# Where a trapezoidal sum keeps its error

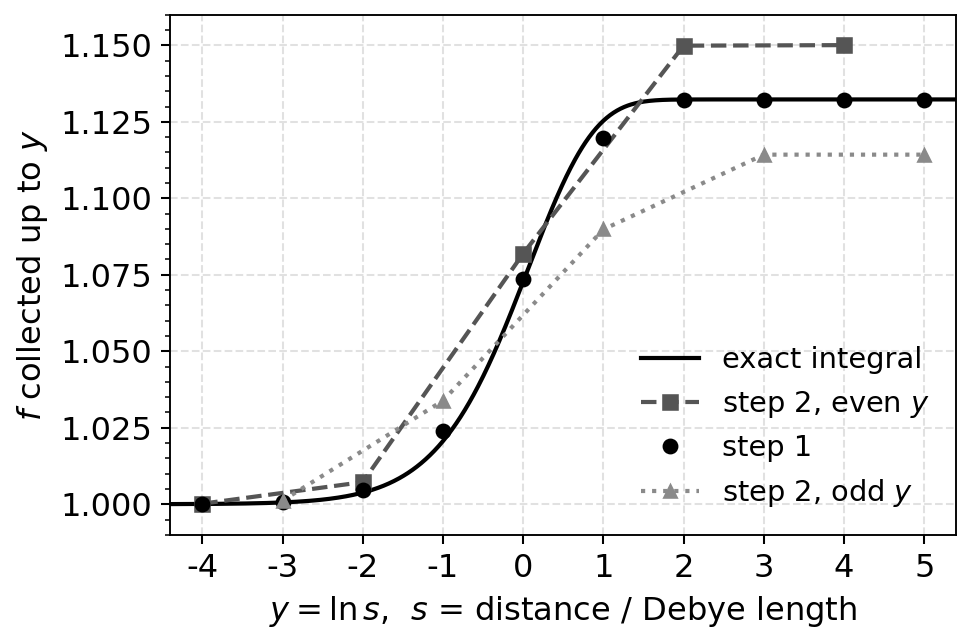

A charged, insulating sphere drifts in an electrolyte under a weak electric field. Its radius is four Debye lengths and its surface potential is small. The mobility is proportional to Henry's function $f$, which would be 1 if the sphere did not bend the applied field around itself. The bending adds a positive contribution from every layer of the surrounding liquid.

Follow an imaginary spherical boundary that starts at the particle's surface and moves outward, adding up these contributions. Its position is $y=\ln s$, where $s$ is its distance from the surface in Debye lengths. The solid line $F(y)$ is the exact amount collected, starting from 1. The black dots replace the integral by a trapezoidal sum with step $h=1$, in which the node on the boundary itself has half weight.

On the way out, the dots do not all lie on the line. At $y=-1$ the dot is slightly high, at $y=0$ it is almost on the line, and at $y=1$ it is low by about 0.005. The line's curvature explains this order. For a smooth integrand that vanishes far to the left, the leading error is

$$F_{\text{sum}}(y)-F(y)\approx \frac{h^2}{12}\,F''(y).$$

The sum is high where the line bends upward, low where it bends downward, and nearly right at the inflection. This error depends only on conditions at the boundary, so it travels with the boundary. Once the line is flat, there is no curvature left to sustain it, and the dots return to the line.

With step 2, the boundary reaches the same quiet region, yet an error remains. The squares level off at about 1.150 and the triangles at about 1.114. Take the mean of these two plateaus and compare it with the black one. The agreement is an identity: the even and odd nodes together form the step-1 grid, and averaging halves their weights from 2 to 1.

The remaining error, about 0.018 in either direction, belongs to the whole integrand $F'(y)$. Its Fourier component of period 2 has one value at every even $y$ and the opposite value at every odd $y$. A step-2 grid therefore mistakes this oscillation for a constant, while the step-1 grid cancels it. The next component that can deceive the step-1 grid has period 1, and in so smooth an integrand it is too weak to show here.

This also gives a test for a coarse sum: shift all its nodes and repeat it. One good result is not enough. As the step-2 grid slides from even to odd $y$, its total passes continuously from too high to too low, so somewhere between them it is exactly right by accident.